# How early nickel loss responds to time, precipitate density, nickel content and temperature

Dear Marta,

Take silicon held at 500 °C with dissolved nickel at 10¹⁴ cm⁻³. Nickel disilicide spheres start from negligible size at time zero and grow for 60 s. How does the nickel lost from solution respond if you change one condition and keep the rest?

1. The anneal lasts twice as long.
2. There are four times as many precipitates.
3. The wafer starts with twice the nickel.
4. The anneal is 50 K colder.
5. The anneal is 50 K hotter.

## The law behind the answers

Let $C$ be the mean dissolved nickel concentration, $C_0$ its starting value, $C_{eq}$ its value at a silicide surface, $D$ the nickel diffusivity, $n$ the fixed number of spheres per volume and $C_p$ the nickel density in the silicide. I assume growth limited by diffusion, spheres far smaller than their spacing, $C_0\ll C_p$, and no loss of nickel to the wafer surfaces.

Around a sphere of radius $r$, the steady profile at distance $\rho$ from its centre is $C-(C-C_{eq})\,r/\rho$. It delivers $4\pi Dr(C-C_{eq})$ atoms per unit time. The sphere stores them at density $C_p$, so

$$C_p\,4\pi r^2\frac{dr}{dt}=4\pi Dr\,(C-C_{eq}).$$

Early on, $C$ on the right may be replaced by $C_0$. With $\Delta=C_0-C_{eq}$, integration from $r=0$ gives

$$r^2=\frac{2D\Delta\,t}{C_p}.$$

Conservation of nickel then gives the early loss

$$L=C_0-C=\frac{4\pi}{3}\,n\,C_p\left(\frac{2D\Delta\,t}{C_p}\right)^{3/2}.$$

So $L$ is proportional to $n$ and to $(D\Delta\,t)^{3/2}$.

## Predictions by reasoning

**Longer anneal.** The loss rises. A sphere's uptake rate is proportional to its radius, and the radius grows as $\sqrt t$. The second half of the doubled anneal therefore removes more nickel than the first, and the total grows by $2^{3/2}$.

**More precipitates.** The loss rises fourfold. At this stage each sphere still draws on the starting concentration, so its radius does not depend on $n$. Four times as many spheres of the same size hold four times the nickel.

**More nickel.** The loss rises by more than $2^{3/2}$. The drive is $C_0-C_{eq}$, and doubling $C_0$ at fixed $C_{eq}$ more than doubles that difference. The fraction $L/\Delta$ grows only as $\Delta^{1/2}$.

**Colder or hotter.** Two effects compete. Heating speeds diffusion, but it also raises $C_{eq}$ and weakens the drive. Let $D$ and $C_{eq}$ follow Arrhenius laws with energies $E_D$ and $E_s$. At fixed $n$, $t$, $C_0$ and $C_p$,

$$\frac{d\ln L}{dT}=\frac{3}{2k_BT^2}\left[E_D-E_s\frac{C_{eq}}{C_0-C_{eq}}\right].$$

The bracket falls steadily as $C_{eq}$ rises towards $C_0$. The loss therefore has a single maximum in temperature, where

$$C_{eq}=\frac{E_D}{E_D+E_s}\,C_0.$$

Below that temperature cooling reduces the loss. Above it heating reduces the loss. A step that crosses the maximum needs numbers.

## Numbers for a model wafer

All material parameters here are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $n$ | 10⁸ cm⁻³ |
| $C_p$ | 2.5 × 10²² cm⁻³ |
| $D$ at 500 °C | 10⁻⁶ cm²/s |
| $C_{eq}$ at 500 °C | 10¹³ cm⁻³ |
| $E_D$ | 0.5 eV |
| $E_s$ | 1.7 eV |

In the reference anneal the spheres reach a radius of 6.57 nm. The loss is 2.97 × 10¹² cm⁻³, or 3.30 percent of $\Delta$.

**The colder anneal.** At 450 °C, $D$ is multiplied by 0.595. The drive is multiplied by 1.09. Even with $C_{eq}=0$ that second factor could not exceed 1.11, so slower diffusion wins and the loss falls.

**The hotter anneal.** At 550 °C, $D$ is multiplied by 1.58, but $C_{eq}$ climbs to 4.71 × 10¹³ cm⁻³ and the drive is multiplied by 0.588. The product is 0.927, which is below one. The loss falls here too.

The two falls fit together because the maximum lies between the reference and the hotter anneal, at 526 °C. A small heating step from 500 °C raises the loss, initially by 0.906 percent per kelvin. The full step overshoots the maximum.

Temperature is varied in the plot of the early loss $L$, with $t$ = 60 s, $n$ = 10⁸ cm⁻³, $C_0$ = 10¹⁴ cm⁻³ and $C_p$ = 2.5 × 10²² cm⁻³ held fixed. The loss rises gradually to its maximum and then drops steeply. The colder and hotter anneals lie on opposite sides of the maximum, both below the reference.

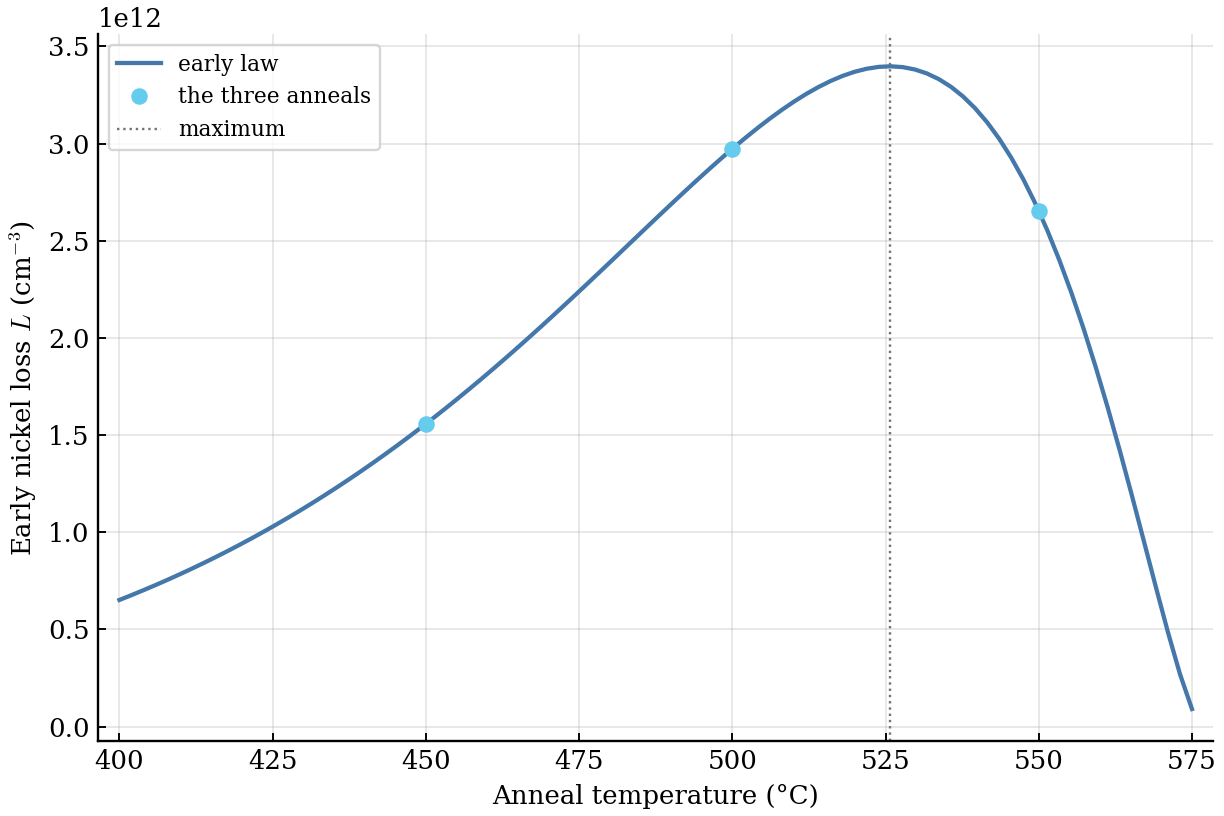

## Check with depletion included

The early law holds the supply at $C_0$. To test the predictions, let $C$ fall as the spheres grow. Define the final radius $r_f$ by $\frac{4\pi}{3}nC_pr_f^3=\Delta$, and set $u=r/r_f$. The lost fraction of $\Delta$ is then $f=u^3$, and the growth equation becomes

$$\int_0^u\frac{v\,dv}{1-v^3}=\frac{D\Delta\,t}{C_pr_f^2}=\frac{x^{2/3}}{2},\qquad x=\frac{L}{\Delta},$$

where $L$ is the early-law loss. Expanding the integral for small $u$ gives

$$f=x-\frac35x^2+\dots$$

Depletion thus lowers the loss, and by a larger share when $x$ is larger. I solved the integral equation for $u$ in each case. Each factor below is the changed loss divided by the reference loss from the same method.

| Change | Early-law loss (cm⁻³) | Early-law factor | Factor with depletion |
|---|---|---|---|
| Twice the time | 8.41 × 10¹² | 2.83 | 2.73 |
| Four times $n$ | 1.19 × 10¹³ | 4 | 3.78 |
| Twice $C_0$ | 9.12 × 10¹² | 3.07 | 3.04 |
| 50 K colder | 1.56 × 10¹² | 0.524 | 0.529 |
| 50 K hotter | 2.65 × 10¹² | 0.893 | 0.884 |

Every predicted sign survives. The largest relative change in a factor occurs for four times $n$, where depletion lowers it by 5.62 percent. That case also has the largest $x$, at 0.132.

For your anneal series, one test of the temperature argument is a set of three runs at equal $n$, $t$ and $C_0$, held at 450, 500 and 550 °C. In this model the middle run loses the most nickel, although its diffusivity is not the highest.

Yours,
Tomas